\section*{Premises and conventions}

A hybrid orbital is a normalised linear combination of the valence $s$ and $p$ orbitals of one atom. Requiring the hybrids of an atom to be orthogonal ties their composition to the angles between them. At a surface atom with three bonds it also fixes the fourth orbital, the dangling bond. We derive these statements from four premises.

\textbf{P1 (basis).} The orbital space of the atom is spanned by four real functions centred on its nucleus,
\begin{equation}
s=\frac{R_s(r)}{\sqrt{4\pi}},\qquad
p_\alpha=\sqrt{\frac{3}{4\pi}}\,R_p(r)\,\frac{r_\alpha}{r},\qquad \alpha=x,y,z,
\label{eq:basis}
\end{equation}
where $r_\alpha$ are the Cartesian components of $\mathbf r$. Each radial function is normalised, $\int_0^\infty R^2r^2\,dr=1$, and its sign is chosen to be positive at the distances where bonds form.

\textbf{P2 (hybrids).} Hybrids are real, normalised combinations of these four functions, and different hybrids of the same atom are orthogonal.

\textbf{P3 (directions).} A hybrid that forms a bond points along the line from the atom to the bonded neighbour.

\textbf{P4 (energies).} Orbital energies are expectation values of a one-centre Hamiltonian $H$ that is invariant under all rotations and reflections about the nucleus and does not depend on the positions of the neighbours. We write $\varepsilon_s=\langle s|H|s\rangle$ and $\varepsilon_p=\langle p_z|H|p_z\rangle$, and take $\Delta=\varepsilon_p-\varepsilon_s>0$.

\section*{The basis and the general hybrid}

The four functions \eqref{eq:basis} are orthonormal by symmetry. The product $s\,p_\alpha$ is odd under inversion, so its integral vanishes. For $\alpha\neq\beta$ the product $p_\alpha p_\beta$ is odd under the reflection $r_\alpha\to-r_\alpha$, so its integral vanishes too. The averages of $x^2/r^2$, $y^2/r^2$ and $z^2/r^2$ over a sphere are equal and add up to one, so each is $1/3$, which cancels the factor $3$ in $p_\alpha^2$. Hence
\begin{equation}
\langle s|s\rangle=1,\qquad \langle s|p_\alpha\rangle=0,\qquad
\langle p_\alpha|p_\beta\rangle=\delta_{\alpha\beta}.
\label{eq:ortho}
\end{equation}

For a unit vector $\mathbf n_i$ define $p_i=\sum_\alpha n_{i\alpha}p_\alpha$. Its angular factor is $\mathbf n_i\cdot\mathbf r/r$, so it is the orbital $p_z$ turned to the axis $\mathbf n_i$. By \eqref{eq:ortho},
\begin{equation}
\langle p_i|p_j\rangle=\sum_{\alpha,\beta}n_{i\alpha}n_{j\beta}\,\delta_{\alpha\beta}
=\mathbf n_i\cdot\mathbf n_j=\cos\theta_{ij},
\label{eq:pp}
\end{equation}
where $\theta_{ij}$ is the angle between the two axes.

In any real combination of the basis functions, we choose the overall sign so that the coefficient $a_i$ of $s$ is not negative. The three $p$ coefficients form a vector, which we write as $b_i\mathbf n_i$ with $b_i\ge0$. Normalisation requires $a_i^2+b_i^2=1$, and with the mixing parameter $\lambda_i=b_i/a_i$ the hybrid becomes
\begin{equation}
h_i=a_i\,s+b_i\,p_i=\frac{s+\lambda_i\,p_i}{\sqrt{1+\lambda_i^2}} .
\label{eq:hybrid}
\end{equation}
A pure $p$ orbital is the limit $\lambda_i\to\infty$. On a sphere where both radial functions are positive, a hybrid with $b_i>0$ is largest in the direction $\mathbf n_i$, and we say that it points along $\mathbf n_i$. Its \emph{$s$ character} is the weight of $s$,
\begin{equation}
w_i=|\langle s|h_i\rangle|^2=a_i^2=\frac{1}{1+\lambda_i^2}.
\label{eq:w}
\end{equation}
The $p$ character is $1-w_i$. The ratio of $p$ to $s$ character is $\lambda_i^2$, and the label $sp^m$ means $\lambda_i^2=m$, whether or not $m$ is an integer.

\section*{The orthogonality relation}

The overlap of two hybrids expands into four terms. The two mixed $s$--$p$ terms vanish by \eqref{eq:ortho}, and the $p$--$p$ term is given by \eqref{eq:pp}:
\begin{equation}
\langle h_i|h_j\rangle=a_ia_j+b_ib_j\cos\theta_{ij}
=\frac{1+\lambda_i\lambda_j\cos\theta_{ij}}{\sqrt{(1+\lambda_i^2)(1+\lambda_j^2)}} .
\label{eq:overlap}
\end{equation}
For finite mixing parameters the denominator is finite and positive. The orthogonality demanded by P2 is therefore equivalent to \emph{Coulson's relation}
\begin{equation}
1+\lambda_i\lambda_j\cos\theta_{ij}=0\qquad(i\neq j).
\label{eq:coulson}
\end{equation}

Since the mixing parameters are not negative, \eqref{eq:coulson} requires $\cos\theta_{ij}<0$: two orthogonal hybrids that both contain $s$ make an obtuse angle. Their $s$ parts have a positive overlap, and their $p$ parts have to cancel it. If $h_j$ is a pure $p$ orbital, the first form of \eqref{eq:overlap} applies with $a_j=0$ and gives $b_i\cos\theta_{ij}=0$. A pure $p$ orbital is thus perpendicular to every other hybrid of the set that has a $p$ part.

\section*{The sum rule}

A \emph{complete set} consists of four orthonormal hybrids, as many as the dimension of the space in P1. Collect their coefficients in a $4\times4$ matrix $U$ whose row $i$ is
\begin{equation}
\left(a_i,\; b_in_{ix},\; b_in_{iy},\; b_in_{iz}\right).
\label{eq:rows}
\end{equation}
By \eqref{eq:overlap} the scalar product of rows $i$ and $j$ is $\langle h_i|h_j\rangle$, so P2 reads $UU^{\mathsf T}=\mathbf 1$. Then $(\det U)^2=1$, the matrix is invertible, and its inverse is $U^{\mathsf T}$. It follows that $U^{\mathsf T}U=\mathbf 1$ as well, which says that the columns of $U$ are orthonormal.

The first column has unit length, so $\sum_i a_i^2=1$. With \eqref{eq:w} this is the \emph{$s$-character sum rule}
\begin{equation}
\sum_{i=1}^{4}w_i=\sum_{i=1}^{4}\frac{1}{1+\lambda_i^2}=1 .
\label{eq:sum}
\end{equation}
The $p$ characters consequently add up to $4-1=3$. The orthogonality of the first column to the other three gives a vector rule,
\begin{equation}
\sum_{i=1}^{4}a_ib_i\,\mathbf n_i=\sum_{i=1}^{4}\frac{\lambda_i}{1+\lambda_i^2}\,\mathbf n_i=\mathbf 0 .
\label{eq:vector}
\end{equation}

A set of $M<4$ orthonormal hybrids can be completed by the Gram--Schmidt procedure. The added orbitals have $s$ characters that are not negative, so \eqref{eq:sum} gives
\begin{equation}
\sum_{i=1}^{M}w_i\le1 .
\label{eq:partial}
\end{equation}
Equality holds when the added orbitals are all pure $p$ orbitals, and the inequality is strict if any of them contains $s$.

\section*{Equivalent hybrids}

Hybrids are called \emph{equivalent} when they have the same mixing parameter $\lambda$, so that a rotation carries one into another. For any two of them \eqref{eq:coulson} becomes $1+\lambda^2\cos\theta=0$. All pairs therefore make the same angle $\theta$, and
\begin{equation}
\lambda^2=-\frac{1}{\cos\theta},\qquad
w=\frac{1}{1+\lambda^2}=\frac{-\cos\theta}{1-\cos\theta}.
\label{eq:equiv}
\end{equation}
If $M$ equivalent hybrids share the whole $s$ orbital, the sum rule gives $Mw=1$, and hence
\begin{equation}
\lambda^2=M-1,\qquad \cos\theta=-\frac{1}{M-1}.
\label{eq:spn}
\end{equation}
The three cases $M=2,3,4$ are as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$M$ & label & $w$ & $\cos\theta$ & $\theta$ & pure $p$ orbitals left\\
\hline
2 & $sp$ & $1/2$ & $-1$ & $180.00^\circ$ & 2\\
3 & $sp^2$ & $1/3$ & $-1/2$ & $120.00^\circ$ & 1\\
4 & $sp^3$ & $1/4$ & $-1/3$ & $109.47^\circ$ & 0\\
\hline
\end{tabular}
\end{center}

Each case can be realised in space. For $M=2$ the directions are opposite, and for $M=3$ they run from the centre of an equilateral triangle to its corners. For $M=4$ take the tetrahedral directions $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$, whose mutual scalar products are $-1/3$.

\section*{Three bonds fix the fourth hybrid}

Let the atom have three bonds whose mutual angles are all obtuse. By P3 these are also the angles between three hybrids, so \eqref{eq:coulson} gives the three products $\lambda_i\lambda_j=-1/\cos\theta_{ij}$. Multiplying the two products that contain $\lambda_1$ and dividing by the third gives
\begin{equation}
\lambda_1^2=\frac{(\lambda_1\lambda_2)(\lambda_1\lambda_3)}{\lambda_2\lambda_3}
=-\frac{\cos\theta_{23}}{\cos\theta_{12}\cos\theta_{13}},
\label{eq:three}
\end{equation}
and $\lambda_2^2$ and $\lambda_3^2$ follow by cyclic permutation. With three negative cosines these expressions are positive. They give back $\lambda_i^2\lambda_j^2=1/\cos^2\theta_{ij}$, so their positive roots do solve \eqref{eq:coulson}.

Three orthonormal vectors in a space of four dimensions leave a one-dimensional orthogonal complement. We define the \emph{dangling bond} $h_D$ as the normalised orbital in this complement. Rules \eqref{eq:sum} and \eqref{eq:vector} give its $s$ character and, unless the three bonds are coplanar, its direction:
\begin{equation}
w_D=1-\sum_{k=1}^{3}w_k,\qquad
a_Db_D\,\mathbf n_D=-\sum_{k=1}^{3}a_kb_k\,\mathbf n_k .
\label{eq:fourth}
\end{equation}
The three bond angles thus determine the composition of an orbital that takes part in no bond.

\section*{A site with threefold symmetry}

We model an adatom or a rest atom on a (111) surface as an atom with three \emph{back bonds} and point group $C_{3v}$. The $z$ axis is the outward surface normal through the atom. The three neighbours lie at a distance $\rho$ from this axis, in a plane a distance $\zeta\ge0$ below the atom. Buckling means a change of $\zeta$. The bond length is $\ell=\sqrt{\rho^2+\zeta^2}$, and the bond directions are
\begin{equation}
\mathbf n_k=\frac{1}{\ell}\left(\rho\cos\varphi_k,\;\rho\sin\varphi_k,\;-\zeta\right),\qquad
\varphi_k=\frac{2\pi(k-1)}{3},\quad k=1,2,3 .
\label{eq:dirs}
\end{equation}
Two different azimuths have $\cos(\varphi_k-\varphi_l)=-1/2$, so all three bond angles equal $\theta$, with
\begin{equation}
\cos\theta=\frac{\zeta^2-\rho^2/2}{\zeta^2+\rho^2},\qquad
1-\cos\theta=\frac{3\rho^2}{2\ell^2}.
\label{eq:angle}
\end{equation}
The angle is obtuse for $\zeta<\rho/\sqrt2$. In this range \eqref{eq:three} gives the same mixing parameter $\lambda_B$ for all three back bonds. They are therefore equivalent, and inserting \eqref{eq:angle} in \eqref{eq:equiv} yields
\begin{equation}
\lambda_B^2=\frac{2(\rho^2+\zeta^2)}{\rho^2-2\zeta^2},\qquad
w_B=\frac13\left(1-\frac{2\zeta^2}{\rho^2}\right).
\label{eq:back}
\end{equation}
The sum rule assigns the rest of the $s$ orbital to the dangling bond:
\begin{equation}
w_D=1-3w_B=\frac{1+2\cos\theta}{1-\cos\theta}=\frac{2\zeta^2}{\rho^2},\qquad
\lambda_D^2=\frac{1-w_D}{w_D}=\frac{\rho^2-2\zeta^2}{2\zeta^2}.
\label{eq:dangling}
\end{equation}
The three vectors \eqref{eq:dirs} add up to $(0,0,-3\zeta/\ell)$. By \eqref{eq:fourth}, for $0<\zeta<\rho/\sqrt2$ the dangling bond points along $+z$, out of the surface. Its angle with a back bond has the cosine $-\zeta/\ell$, while \eqref{eq:back} and \eqref{eq:dangling} give $\lambda_B\lambda_D=\ell/\zeta$, so Coulson's relation holds for these pairs as well.

At $\zeta=0$ the site is planar, the back bonds are $sp^2$ and the dangling bond is $p_z$. At $\zeta=\rho/\sqrt8$ all four hybrids are $sp^3$. As $\zeta\to\rho/\sqrt2$ the back bonds become three perpendicular $p$ orbitals and the dangling bond becomes $s$.

The $s$ orbital passes from the back bonds to the dangling bond as the site buckles, slowly near the planar geometry and then ever faster. The plot shows $w_D$, $w_B$ and $3w_B$ from \eqref{eq:back} and \eqref{eq:dangling} against $\zeta/\rho$, their only parameter, from $0$ to $1/\sqrt2$. The curves $w_D$ and $3w_B$ add up to one everywhere, and $w_D$ crosses $w_B$ at the tetrahedral geometry, where both equal $1/4$.

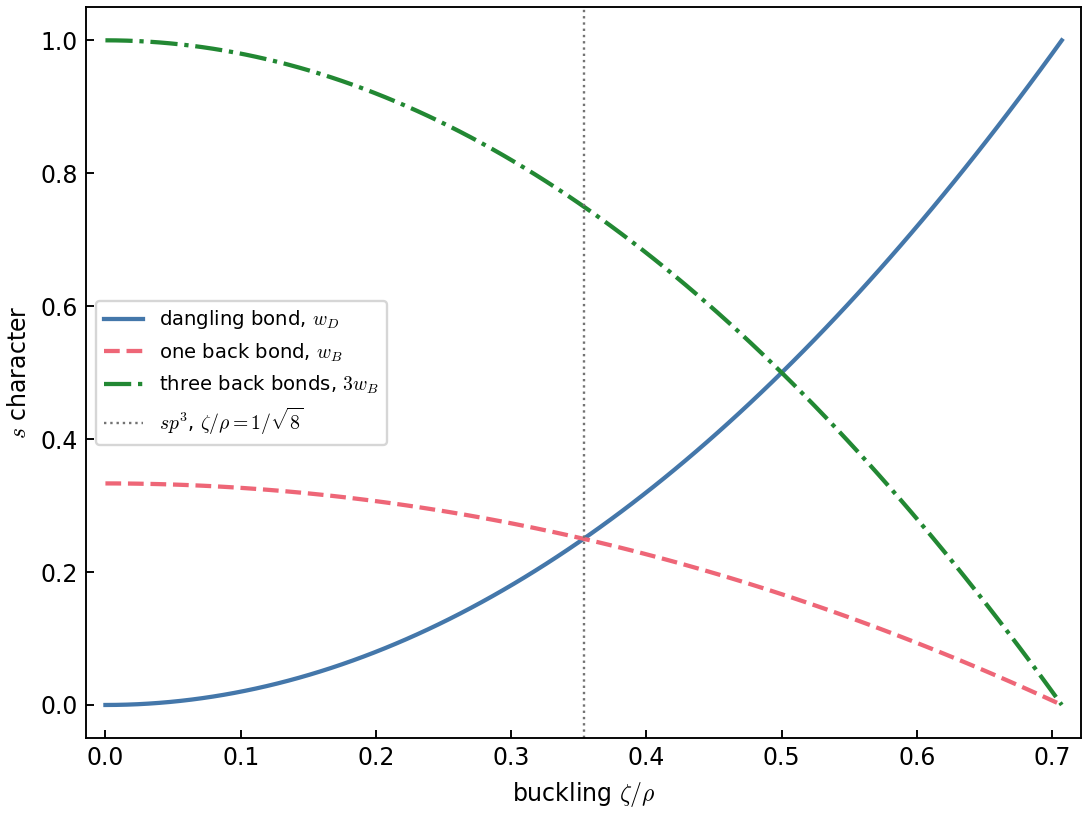

For $\zeta>\rho/\sqrt2$ the cosine is positive, and neither term in the first form of \eqref{eq:overlap} can be negative. Both would have to vanish, so every pair of back bonds would have to consist of one pure $s$ and one pure $p$ orbital, which three orbitals cannot achieve. Premises P1 to P3 are therefore compatible at this site in the range $0\le\zeta\le\rho/\sqrt2$ and incompatible above it.

\section*{Symmetry-adapted orbitals}

The classes of $C_{3v}$ are the identity, the two threefold rotations and the three vertical mirrors. In this order, the irreducible representation $A_1$ has the characters $(1,1,1)$ and $E$ has $(2,-1,0)$. The orbitals $s$ and $p_z$ each belong to $A_1$, and the pair $(p_x,p_y)$ belongs to $E$, so the orbital space carries $2A_1\oplus E$.

The group permutes the three back-bond hybrids, and the character of an operation is the number of hybrids that it leaves in place. This gives $(3,0,1)$, the sum of the characters of $A_1$ and $E$. The orthogonal complement therefore carries $A_1$, and the dangling bond is a combination of $s$ and $p_z$.

To write out the orbitals, note from \eqref{eq:back} that $b_B^2=1-w_B=2\ell^2/(3\rho^2)$, so $b_B/\ell=\sqrt{2/3}/\rho$. By \eqref{eq:dangling}, $a_B^2=(1-w_D)/3$ and $\sqrt{2/3}\,\zeta/\rho=\sqrt{w_D/3}$. Inserting \eqref{eq:dirs} in \eqref{eq:hybrid} then gives
\begin{equation}
h_k=\sqrt{\frac{1-w_D}{3}}\;s-\sqrt{\frac{w_D}{3}}\;p_z
+\sqrt{\frac23}\left(\cos\varphi_k\,p_x+\sin\varphi_k\,p_y\right).
\label{eq:hk}
\end{equation}
Summed over $k$, the quantities $\cos\varphi_k$, $\sin\varphi_k$ and $\cos\varphi_k\sin\varphi_k$ give zero, while $\cos^2\varphi_k$ and $\sin^2\varphi_k$ each give $3/2$. The normalised $E$ combinations are therefore
\begin{equation}
\sqrt{\frac23}\sum_k\cos\varphi_k\,h_k=p_x,\qquad
\sqrt{\frac23}\sum_k\sin\varphi_k\,h_k=p_y .
\label{eq:Epair}
\end{equation}
The $A_1$ combination $\psi_A$, and the dangling bond orthogonal to it, are
\begin{equation}
\begin{aligned}
\psi_A&=\frac{h_1+h_2+h_3}{\sqrt3}=\sqrt{1-w_D}\;s-\sqrt{w_D}\;p_z,\\
h_D&=\sqrt{w_D}\;s+\sqrt{1-w_D}\;p_z .
\end{aligned}
\label{eq:Apair}
\end{equation}
Buckling leaves the $E$ pair unchanged and rotates the two $A_1$ orbitals in the plane spanned by $s$ and $p_z$. At this site the sum rule states that the squared projections of $s$ on these two orbitals add up to one.

\section*{Hybrid energies}

By P4, $H$ commutes with inversion and with the coordinate reflections, so the parity arguments that led to \eqref{eq:ortho} also remove its off-diagonal elements in the basis \eqref{eq:basis}. Rotational invariance makes the three $p$ diagonal elements equal. Within the orbital space, then, $H=\varepsilon_p\mathbf 1-\Delta\,|s\rangle\langle s|$, and
\begin{equation}
\langle h_i|H|h_j\rangle=\varepsilon_p\,\delta_{ij}-\Delta\,a_ia_j,\qquad
\varepsilon_i\equiv\langle h_i|H|h_i\rangle=\varepsilon_p-w_i\Delta .
\label{eq:energy}
\end{equation}
A hybrid lies lower in energy the more $s$ character it has. Adding the four diagonal elements and using \eqref{eq:sum} gives
\begin{equation}
3\varepsilon_B+\varepsilon_D=4\varepsilon_p-\Delta=\varepsilon_s+3\varepsilon_p ,
\label{eq:trace}
\end{equation}
which does not depend on the geometry. When buckling shifts $\varepsilon_D$, each back-bond hybrid shifts by one third as much in the opposite direction.

Place one electron in each back-bond hybrid and $\nu=0$, $1$ or $2$ electrons in the dangling bond. Define the one-centre energy $\mathcal E$ as the sum of the hybrid energies weighted by these occupations. With \eqref{eq:trace}, \eqref{eq:energy} and \eqref{eq:dangling},
\begin{equation}
\mathcal E=3\varepsilon_B+\nu\,\varepsilon_D
=\varepsilon_s+3\varepsilon_p+(\nu-1)\left(\varepsilon_p-\frac{2\Delta\zeta^2}{\rho^2}\right).
\label{eq:total}
\end{equation}
At fixed $\rho$, this energy contributes an outward force on the atom of
\begin{equation}
F=-\frac{\partial\mathcal E}{\partial\zeta}=(\nu-1)\,\frac{4\Delta\zeta}{\rho^2}.
\label{eq:force}
\end{equation}
For $\zeta>0$ it pushes an atom with a filled dangling bond outwards and pulls an atom with an empty one towards the plane of its neighbours. For $\nu=1$ it vanishes as a consequence of the sum rule.

Relations \eqref{eq:coulson} and \eqref{eq:sum} rest on P1 and P2. Equation \eqref{eq:dangling} needs in addition P3, threefold symmetry and $0\le\zeta\le\rho/\sqrt2$. Equations \eqref{eq:total} and \eqref{eq:force} further need P4 and the stated occupations.

\section*{Numerical illustration: a buckled rest atom on Si(111)}

Our model rest atom is a top-layer atom of a diamond lattice of bond length $d$, cut so that the broken bond lies along the [111] normal. Its three neighbours are held at their lattice positions. Before buckling, each back bond makes the tetrahedral angle with the outward normal, so $\zeta=d/3$ and $\rho=\sqrt8\,d/3$. An outward displacement $u$ makes $\zeta=d/3+u$, and the allowed range becomes $|u|\le d/3$. Equations \eqref{eq:dangling} and \eqref{eq:energy} give the $s$ character and the energy shift from the unbuckled position:
\begin{equation}
w_D=\frac14\left(1+\frac{3u}{d}\right)^2,\qquad
\delta\varepsilon_D=-\Delta\left(w_D-\frac14\right)
=-\frac{3\Delta u}{2d}\left(1+\frac{3u}{2d}\right).
\label{eq:rest}
\end{equation}

We assume a bond length $d=0.24$~nm, a splitting $\Delta=7$~eV and displacements $u=\pm u_0$ with $u_0=0.02$~nm. All results below rest on these assumed parameters and belong to the model. The neighbours lie at $\rho=0.226$~nm from the axis, and $u_0$ is smaller than the limit $d/3=0.0800$~nm. Equations \eqref{eq:angle}, \eqref{eq:back}, \eqref{eq:dangling} and \eqref{eq:rest} give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
 & lowered, $u=-u_0$ & unbuckled & raised, $u=+u_0$\\
\hline
$\zeta$ (nm) & $0.060$ & $0.080$ & $0.100$\\
$\theta$ (degrees) & $113.67$ & $109.47$ & $104.77$\\
$\lambda_B^2$ & $2.49$ & $3$ & $3.92$\\
$w_B$ & $0.286$ & $1/4$ & $0.203$\\
$\lambda_D^2$ & $6.11$ & $3$ & $1.56$\\
$w_D$ & $0.141$ & $1/4$ & $0.391$\\
$\delta\varepsilon_D$ (eV) & $0.766$ & $0$ & $-0.984$\\
\hline
\end{tabular}
\end{center}

Raising the atom closes the bond angle by $4.70^\circ$. Each back bond gives up an $s$ character of $0.0469$, and the dangling bond gains three times this amount, $0.141$. The dangling-bond energy falls by $0.984$~eV, while each back-bond hybrid rises by $0.328$~eV. With two electrons in the dangling bond, the outward force \eqref{eq:force} at the raised position is $54.7$~eV/nm.

For one raised and one lowered atom, the terms quadratic in $u_0$ cancel from the difference of the two dangling-bond energies:
\begin{equation}
\delta\varepsilon_D(-u_0)-\delta\varepsilon_D(+u_0)=\frac{3\Delta u_0}{d}=1.75\ \text{eV}.
\label{eq:split}
\end{equation}
This splitting of the model is $1.56$ times the band gap of bulk silicon, $1.12$~eV at room temperature (compiled value, Wing 2021). If both dangling bonds start with one electron, moving an electron from the lowered atom to the raised atom reduces their combined one-centre energy \eqref{eq:total} by the same $1.75$~eV.